\section*{The harmonic potential theorem in orbital-free hydrodynamics: limits and scaling}

\subsection*{One symmetry}

\textbf{Student.} An orbital-free calculation replaces the kinetic energy by an approximate functional of the density. How can it give a dipole frequency that does not depend on the approximation?

\textbf{Lecturer.} The frequency follows from a symmetry of the functional. Take $N_e$ electrons of mass $m$ and charge $-e$, with $e>0$ and SI units, described by a number density $n$ and a velocity field $\mathbf u$. The motion is nonrelativistic, the Coulomb interaction is instantaneous, and the density falls off fast enough for surface terms to vanish. Write $F[n]=T[n]+E_{\mathrm{Hxc}}[n]$ for the kinetic energy plus the Hartree, exchange and correlation energies, and $\mu[n](\mathbf r)=\delta F/\delta n(\mathbf r)$. The functional is adiabatic: $\mu$ is evaluated on the density at the same instant. With an external potential energy $v$, a uniform field $\mathbf E(t)$ and a friction rate $\gamma\ge0$, the equations of motion are
\begin{equation}\label{eq:cont}
\partial_t n+\nabla\cdot(n\mathbf u)=0,
\end{equation}
\begin{equation}\label{eq:euler}
m\left(\partial_t\mathbf u+\mathbf u\cdot\nabla\mathbf u\right)=-\nabla\left(\mu[n]+v\right)-e\mathbf E(t)-m\gamma\mathbf u .
\end{equation}
The symmetry is translation invariance: $F[n_{\mathbf X}]=F[n]$ for every shifted density $n_{\mathbf X}(\mathbf r)=n(\mathbf r-\mathbf X)$. Varying both sides gives $\mu[n_{\mathbf X}](\mathbf r)=\mu[n](\mathbf r-\mathbf X)$, so the internal potential travels with the cloud.

\textbf{Student.} But $\mu$ is nonlinear and nonlocal, and you have not specified it. How can you solve anything?

\textbf{Lecturer.} Equilibrium supplies the gradient we need. Let $v=\frac{1}{2}Kr^2$ with $K=m\omega_0^2$, and let $n_0$ be a stationary density without field, so that $\nabla\mu[n_0]=-K\mathbf r$ wherever $n_0>0$. Try
\begin{equation}\label{eq:rigid}
n(\mathbf r,t)=n_0(\mathbf r-\mathbf X(t)),\qquad \mathbf u=\dot{\mathbf X}(t).
\end{equation}
Equation \eqref{eq:cont} holds because $\partial_tn=-\dot{\mathbf X}\cdot\nabla n$. The convective term vanishes because $\mathbf u$ is uniform. The internal and trap forces add to $K(\mathbf r-\mathbf X)-K\mathbf r=-K\mathbf X$, which is the same at every point. Equation \eqref{eq:euler} therefore reduces to
\begin{equation}\label{eq:hpt}
m\ddot{\mathbf X}=-K\mathbf X-e\mathbf E(t)-m\gamma\dot{\mathbf X}.
\end{equation}
For $\gamma=0$ this is the harmonic potential theorem: the cloud moves rigidly, like one classical particle in the bare trap, at any amplitude.

\textbf{Student.} That is one special solution. A distorted cloud could have a dipole moment that oscillates at other frequencies.

\textbf{Lecturer.} Differentiate $F[n_{\mathbf X}]=F[n]$ with respect to $\mathbf X$ and integrate by parts. You get $\int n\nabla\mu\,d^3r=0$ for any density, so the internal forces cancel in total. Now multiply \eqref{eq:euler} by $n$, integrate, and use \eqref{eq:cont}. The centre of mass $\mathbf X_c=N_e^{-1}\int\mathbf r\,n\,d^3r$ obeys
\begin{equation}\label{eq:cm}
m\ddot{\mathbf X}_c=-\frac1{N_e}\int n\nabla v\,d^3r-e\mathbf E-m\gamma\dot{\mathbf X}_c .
\end{equation}
In the harmonic trap the first term is $-K\mathbf X_c$. The dipole moment thus follows \eqref{eq:hpt} whatever the shape of the cloud does.

\subsection*{The sphere and its dimensionless groups}

\textbf{Student.} A jellium sphere is a ball of positive charge. Where is the harmonic trap?

\textbf{Lecturer.} Spread $N$ charges $+e$ uniformly over a sphere of radius $R$, with density $n_b=3/(4\pi r_s^3)$, so that $R=r_sN^{1/3}$. Take one constant relative permittivity $\varepsilon_r$ inside and outside, so that the interaction $\kappa/|\mathbf r-\mathbf r'|$, with $\kappa=e^2/(4\pi\varepsilon_0\varepsilon_r)$, is translation invariant. The background belongs to $v$, and Gauss's law gives
\begin{equation}\label{eq:v}
v(r)=\begin{cases}-\dfrac{N\kappa}{2R^3}\,(3R^2-r^2), & r\le R,\\ -\dfrac{N\kappa}{r}, & r\ge R.\end{cases}
\end{equation}
The interior is a parabola with $K=N\kappa/R^3=\kappa/r_s^3$. Its frequency is the Mie frequency,
\begin{equation}\label{eq:mie}
\omega_0=\sqrt{\frac{\kappa}{mr_s^3}}=\frac{\omega_p}{\sqrt3},\qquad \omega_p^2=\frac{n_be^2}{\varepsilon_0\varepsilon_rm}.
\end{equation}
We call the electrons well inside if $n_0$ vanishes beyond a radius $R-d$ and the displacement stays below the clearance $d$. The cloud then lies within the parabola, and \eqref{eq:rigid} and \eqref{eq:hpt} apply unchanged.

\textbf{Student.} I could have guessed $\sqrt{\kappa/(mr_s^3)}$ from dimensions. What does the theorem add?

\textbf{Lecturer.} Count the groups. Let $F$ contain no dimensional constants besides $m$, $\kappa$ and $\hbar$, and drive along a fixed axis with $E=E_0\cos\omega t$. The eight quantities $m,\kappa,\hbar,r_s,R,\gamma,\omega,eE_0$ involve mass, length and time, which leaves five independent groups. With the effective Bohr radius $a=\hbar^2/(m\kappa)$, choose
\begin{equation}\label{eq:groups}
\rho=\frac{r_s}{a},\quad N,\quad w=\frac{\omega}{\omega_0},\quad g=\frac{\gamma}{\omega_0},\quad f=\frac{eE_0}{KR}.
\end{equation}
A charged sphere has the further pure number $N_e/N$. Dimensions allow the free, undamped dipole frequency to be $\omega_0$ times any function of $\rho$, $N$ and $N_e/N$. The theorem sets that function equal to one for electrons well inside.

\textbf{Student.} Even at high density, where the Fermi pressure is large?

\textbf{Lecturer.} The ratio of the kinetic scale $\hbar^2/(mr_s^2)$ to the Coulomb scale $\kappa/r_s$ is $1/\rho$. The kinetic scale dominates for $\rho\ll1$ and the Coulomb scale for $\rho\gg1$, with a crossover at $\rho\sim1$. That competition enters the equation for $n_0$, and with it the clearance, but it is absent from \eqref{eq:hpt}. As long as the cloud is well inside, the law
\begin{equation}\label{eq:rho}
\hbar\omega_0=\frac{\kappa}{a}\,\rho^{-3/2}
\end{equation}
has no correction at either end.

\subsection*{Slow and fast driving}

\textbf{Student.} Then the response has to depend on the remaining groups. What are its limits?

\textbf{Lecturer.} The periodic solution of \eqref{eq:hpt} is
\begin{equation}\label{eq:chi}
X(t)=-fR\,\mathrm{Re}\left[\chi\,e^{-i\omega t}\right],\qquad \chi=\frac1{1-w^2-igw}.
\end{equation}
The dipole moment is $-eN_eX$, so the polarizability is $4\pi\varepsilon_0\varepsilon_rR^3(N_e/N)\chi$. It is independent of $f$: the harmonic trap has a linear response at every field strength. Expanding $\chi$ as a geometric series at each end gives
\begin{equation}\label{eq:low}
\chi=1+igw+(1-g^2)w^2+\dots,\qquad w\ll\min(1,1/g),
\end{equation}
\begin{equation}\label{eq:high}
\chi=-\frac1{w^2}\left[1-\frac{ig}{w}+\frac{1-g^2}{w^2}+\dots\right],\qquad w\gg\max(1,g).
\end{equation}
In the slow limit the trap force balances the field. In the fast limit $X\to eE_0\cos\omega t/(m\omega^2)$, and $K$ has dropped out, as for free electrons.

\textbf{Student.} Your two conditions do not meet when $g$ is large. What lies between them?

\textbf{Lecturer.} Compare the three terms of the denominator, which stand for the trap, inertia and friction. For $g\ll1$ there is a single crossover at $w=1$, where the first two cancel and $|\chi|=1/g$. For $g\gg1$ friction overtakes the trap at $w\simeq1/g$, and inertia overtakes friction at $w\simeq g$. Between these two crossovers $\chi\simeq i/(gw)$, which means $\dot X\simeq-eE/(m\gamma)$: the cloud drifts against the field, at a speed proportional to the field strength.

\subsection*{Weak and strong friction}

\textbf{Student.} Friction is supposed to break the theorem, yet your rigid solution survived it. Which is right?

\textbf{Lecturer.} A uniform $\gamma$ preserves the rigid shape, and it destroys the undamped oscillation at $\omega_0$. The term $-m\gamma\mathbf u$ changes when a constant velocity is added to $\mathbf u$, so it singles out a rest frame and removes momentum from the electrons. A term $-m\gamma(\mathbf u-\dot{\mathbf X}_c)$ would vanish on \eqref{eq:rigid} and leave the theorem intact. Using $-m\gamma\mathbf u$ therefore amounts to assuming that something outside the electron fluid takes up momentum.

For free motion put $X\propto e^{\lambda\omega_0t}$. Then $\lambda^2+g\lambda+1=0$, and
\begin{equation}\label{eq:roots}
\lambda_\pm=-\frac g2\pm\sqrt{\frac{g^2}{4}-1}.
\end{equation}
Expanding the square root gives
\begin{equation}\label{eq:rootlimits}
\begin{aligned}
g\ll1:&\quad \lambda_\pm=-\frac g2\pm i\left(1-\frac{g^2}{8}+\dots\right),\\
g\gg1:&\quad \lambda_+=-\frac1g-\frac1{g^3}+\dots,\qquad \lambda_-=-g+\frac1g+\dots
\end{aligned}
\end{equation}
Weak friction damps at first order and lowers the frequency at second order. The crossover is critical damping at $g=2$, where the roots merge. Beyond it the cloud creeps back, and its slow rate tends to $\omega_0^2/\gamma$.

\textbf{Student.} So a spectrum would peak below the Mie frequency, by the fraction $g^2/8$.

\textbf{Lecturer.} That fraction belongs to the free oscillation. The driven amplitude peaks where $(1-w^2)^2+g^2w^2$ is least. For $g<\sqrt2$ this is at $w=\sqrt{1-g^2/2}=1-g^2/4+\dots$, and for $g\ge\sqrt2$ it is at $w=0$. The absorbed power is the time average of $N_em\gamma\dot X^2$,
\begin{equation}\label{eq:power}
W=\frac{N_ee^2E_0^2}{2m\gamma}\,\frac{g^2}{(w-1/w)^2+g^2}.
\end{equation}
It peaks at $w=1$ for every $g>0$. It falls to half where $w-1/w=\pm g$, and the two positive roots differ by $g$. The absorption line thus stays at $\omega_0$ and has a full width $\gamma$ at half maximum, so an unshifted absorption peak does not show that friction is absent.

\textbf{Student.} Nothing so far depends on the size of the sphere except the strength of the dipole.

\textbf{Lecturer.} Size can enter through $\gamma$. Assume the model law $\gamma=\gamma_0+Cv_F/R$, with an assumed bulk rate $\gamma_0$, an assumed pure number $C$, and the Fermi velocity $v_F=(9\pi/4)^{1/3}\hbar/(mr_s)$ of an unpolarized gas of density $n_b$. Dividing by \eqref{eq:mie} gives
\begin{equation}\label{eq:gsize}
g=\frac{\gamma_0}{\omega_0}+C\left(\frac{9\pi}{4}\right)^{1/3}\rho^{-1/2}N^{-1/3}.
\end{equation}
The two terms are equal at $R_\gamma=Cv_F/\gamma_0$. For $R\ll R_\gamma$ the width scales as $1/R$, with relative correction $R/R_\gamma$. For $R\gg R_\gamma$ it tends to $\gamma_0$, with relative correction $R_\gamma/R$.

\subsection*{Thin and thick edges}

\textbf{Student.} I still object to ``well inside''. In a neutral sphere, electrons at the background density fill the whole ball, and there is no clearance.

\textbf{Lecturer.} Then the premise of the theorem is lost, and we need another. Set $N_e=N$ and $\gamma=0$, take $n_0$ spherical, and constrain the cloud to move rigidly. By \eqref{eq:cm} this gives the correct total force at the instant when a displaced cloud is released; keeping the shape fixed afterwards is the assumption of the model. Since $F$ is unchanged by a shift, the energy that varies is, per electron,
\begin{equation}\label{eq:U}
U(X)=\frac1N\int n_0(\mathbf r-\mathbf X)\,v(r)\,d^3r .
\end{equation}
From \eqref{eq:v}, $\nabla^2v$ equals $3\kappa/r_s^3$ inside the sphere and zero outside. Hence $\nabla_{\mathbf X}^2U=(3\kappa/r_s^3)\,Q(X)$, where $Q(X)$ is the fraction of the electrons lying within the background at displacement $X$. One radial integration gives the restoring force,
\begin{equation}\label{eq:force}
U'(X)=\frac{3\kappa}{r_s^3X^2}\int_0^XQ(s)\,s^2\,ds .
\end{equation}
For $Q=1$ we recover $KX$. For small oscillations the frequency is
\begin{equation}\label{eq:ws}
\omega_s=\omega_0\sqrt{Q(0)},
\end{equation}
so any electrons outside the background lower it.

\textbf{Student.} Now the functional has come back, because it decides how many electrons lie outside.

\textbf{Lecturer.} It has, through $n_0$, and we represent its effect by an assumed profile. Start with a uniform ball of radius $R$. Two such balls a distance $s$ apart overlap in two caps of height $R-s/2$, so
\begin{equation}\label{eq:Q0}
Q_0(s)=1-\frac{3s}{4R}+\frac{s^3}{16R^3}\quad(s\le2R),
\end{equation}
and $Q_0=0$ beyond. Now soften the electron ball by convolving it with a normalized Gaussian of assumed standard deviation $\sigma$ in each Cartesian direction. This conserves the electron number and adds the group $\eta=\sigma/R$. The fraction inside becomes $Q(s)=\langle Q_0(|\mathbf s+\boldsymbol\xi|)\rangle$, averaged over the Gaussian vector $\boldsymbol\xi$. At zero displacement,
\begin{equation}\label{eq:Qeta}
\begin{aligned}
Q(0)&=\sqrt{\frac2\pi}\,\frac1{\sigma^3}\int_0^{2R}Q_0(\xi)\,\xi^2e^{-\xi^2/2\sigma^2}\,d\xi\\
&=\operatorname{erf}\frac{\sqrt2}{\eta}+\frac{\eta}{\sqrt{2\pi}}\left[\eta^2-3+(1-\eta^2)\,e^{-2/\eta^2}\right].
\end{aligned}
\end{equation}
For $\eta\ll1$, dropping terms that decay exponentially in $1/\eta^2$,
\begin{equation}\label{eq:thin}
Q(0)\simeq1-\frac{3\eta-\eta^3}{\sqrt{2\pi}},\qquad \frac{\omega_s}{\omega_0}=1-\frac{3\eta}{2\sqrt{2\pi}}+O(\eta^2).
\end{equation}
At fixed $\sigma$ and $r_s$ the edge shift therefore vanishes as $N^{-1/3}$, and a large sphere recovers the Mie frequency. For $\eta\gg1$, expansion in $1/\eta$ gives
\begin{equation}\label{eq:thick}
Q(0)=\sqrt{\frac2\pi}\,\frac1{3\eta^3}\left(1-\frac{3}{5\eta^2}+\dots\right),
\end{equation}
so $\omega_s/\omega_0$ falls as $\eta^{-3/2}$. If we place the crossover where half the electrons are outside, \eqref{eq:Qeta} puts it at $\eta=0.448$.

\subsection*{Small and large amplitudes}

\textbf{Student.} The theorem held at any amplitude. Does the edge spoil that too?

\textbf{Lecturer.} Take the sharp edge first. With $x=|X|/R$, equations \eqref{eq:force} and \eqref{eq:Q0} give
\begin{equation}\label{eq:sharp}
\frac{|U'|}{KR}=\begin{cases}x-\dfrac{9}{16}x^2+\dfrac{1}{32}x^4, & x\le2,\\ \dfrac{1}{x^2}, & x\ge2.\end{cases}
\end{equation}
In a static field this expression must equal $f$. A weak field gives $x=f+9f^2/16+\dots$, so the linear response has a relative correction of first order in the field strength. The force is greatest at $x=1$, and near that point it is $f_{\max}-\frac{3}{8}(1-x)^2$, with $f_{\max}=\frac{15}{32}$. The stable displacement thus approaches $R$ as $1-x\simeq\sqrt{\frac{8}{3}\left(f_{\max}-f\right)}$. Above the field $E_{\max}=f_{\max}KR/e$ the rigid, sharp-edged cloud has no equilibrium.

\textbf{Student.} A term $X|X|$ in the force is not analytic at the origin. I do not believe that it survives a soft edge.

\textbf{Lecturer.} It survives for displacements large compared with $\sigma$. Write the restoring force along the axis as $KX+h(X)$, with $h$ odd and small compared with $KX$. Insert $X=A\cos\theta$ with $\theta=(\omega_0+\delta\omega)t$ into the free equation of motion, and project on $\cos\theta$. To first order in $h$,
\begin{equation}\label{eq:shift}
\frac{\delta\omega}{\omega_0}=\frac1{2\pi KA}\int_0^{2\pi}h(A\cos\theta)\cos\theta\,d\theta .
\end{equation}
When $s$ and $\sigma$ are both small compared with $R$, we have $Q(s)\simeq1-3\langle|\mathbf s+\boldsymbol\xi|\rangle/(4R)$. For $s\ll\sigma$ expand the average in $\mathbf s$, using $\nabla^2\xi=2/\xi$ and the Gaussian moments $\langle\xi\rangle=2\sigma\sqrt{2/\pi}$ and $\langle1/\xi\rangle=\sqrt{2/\pi}/\sigma$. The average becomes $\sqrt{2/\pi}\,[2\sigma+s^2/(3\sigma)]$, and \eqref{eq:force} gives
\begin{equation}\label{eq:h}
h(X)\simeq-KX\sqrt{\frac2\pi}\left(\frac{3\sigma}{2R}+\frac{3X^2}{20R\sigma}\right),\qquad |X|\ll\sigma .
\end{equation}
This is analytic, as you expected. For $s\gg\sigma$ the average tends to $s$, and we return to $h\simeq-9KX|X|/(16R)$. The integrals of $\cos^2\theta$, $\cos^4\theta$ and $|\cos\theta|^3$ over a period are $\pi$, $3\pi/4$ and $8/3$, so
\begin{equation}\label{eq:amp}
\frac{\delta\omega}{\omega_0}\simeq\begin{cases}-\dfrac{3\eta}{2\sqrt{2\pi}}\left[1+\dfrac{3}{10}\left(\dfrac{A}{2\sigma}\right)^2\right], & A\ll\sigma,\\ -\dfrac{3A}{4\pi R}, & \sigma\ll A\ll R.\end{cases}
\end{equation}
The constant and the linear asymptote cross at $A_c=\sqrt{2\pi}\,\sigma$. The edge width thus sets the amplitude crossover, independently of the radius. To express it as a field, use the resonant amplitude $eE_0/(gK)$ of the harmonic result \eqref{eq:chi}, which reaches $A_c$ at $E_c=gKA_c/e$.

\subsection*{Numbers}

\textbf{Student.} Which of these regimes does a sodium sphere occupy? And does the scaling carry over to a doped semiconductor?

\textbf{Lecturer.} We can answer for two model systems. The jellium model of sodium has the free electron mass, $\varepsilon_r=1$, an assumed $\rho=4$ and an assumed $\sigma=0.1$ nm. The semiconductor model is a doped sphere in an undoped host of the same permittivity, with one isotropic parabolic band and fully ionized donors smeared into jellium. For it we assume a mass of 0.3 free electron masses, $\varepsilon_r=12$, a donor density of 0.1 nm$^{-3}$ and $\sigma=1$ nm. Both spheres have $N=8000$, an assumed $\hbar\gamma_0=20$ meV and an assumed $C=1$. The entries below are properties of these models.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Sodium model & Semiconductor model\\
\hline
$r_s$ (nm) & 0.212 & 1.34\\
$R$ (nm) & 4.23 & 26.7\\
$\rho$ & 4 & 0.631\\
Mie energy $\hbar\omega_0$ (eV) & 3.40 & 0.113\\
Width $\hbar\gamma$ (meV) & 183 & 33.6\\
$g$ & 0.0539 & 0.298\\
$R_\gamma$ (nm) & 34.5 & 18.2\\
Friction shift $1-\sqrt{1-g^2/4}$ (\%) & 0.0363 & 1.11\\
$\eta$ & 0.0236 & 0.0374\\
Fraction outside $1-Q(0)$ (\%) & 2.83 & 4.48\\
Edge shift $1-\omega_s/\omega_0$ (\%) & 1.42 & 2.26\\
$A_c$ (nm) & 0.251 & 2.51\\
$E_c$ (V/nm) & 2.05 & 0.0375\\
$E_{\max}$ (V/nm) & 301 & 0.630\\
\hline
\end{tabular}
\end{center}

The two models lie on opposite sides of $\rho=1$, and \eqref{eq:rho} gives the Mie energy of both. Both are underdamped and have thin edges. The sodium model has $R<R_\gamma$, so the size term supplies most of its width, whereas the semiconductor model has $R>R_\gamma$. In each, the edge shift is larger than the friction shift of the free oscillation and smaller than the relative half width $g/2$.

How thick must the edge be to pull the frequency far below the Mie value? The figure shows $\omega_s/\omega_0$ from \eqref{eq:ws} and \eqref{eq:Qeta} for small oscillations of the neutral, undamped, rigid cloud, together with the leading thin-edge and thick-edge laws, cut off at zero and one. Both models lie where the thin-edge law holds and the ratio is close to one; it falls to $1/\sqrt2$ only at $\eta=0.448$, where half the electrons are outside, and approaches the $\eta^{-3/2}$ law for $\eta\gg1$.

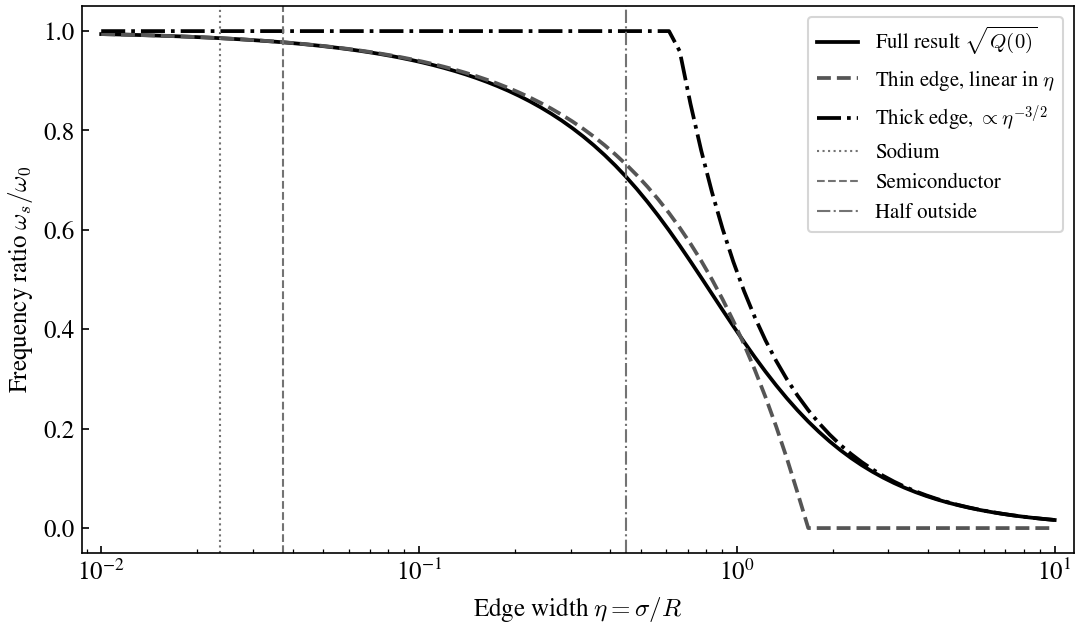

\textbf{Student.} If the functional cannot move the frequency of electrons well inside, can anything move it in a given sphere?

\textbf{Lecturer.} A change of the background can, because it changes $K$. At fixed $N$, $m$ and $\varepsilon_r$, equation \eqref{eq:mie} gives $\omega_0\propto r_s^{-3/2}$. If the background expands with temperature $\Theta$ at the linear coefficient $\alpha_L=d\ln r_s/d\Theta$, then
\begin{equation}\label{eq:thermal}
\frac{d\ln\omega_0}{d\Theta}=-\frac{3}{2}\,\alpha_L .
\end{equation}
The compiled value for bcc sodium at room temperature is 71 ppm/K (polycrystal mean, listed by Wikipedia). With this coefficient, the Mie energy of the sodium model falls by 0.362 meV per kelvin, for every radius and every translation-invariant adiabatic functional.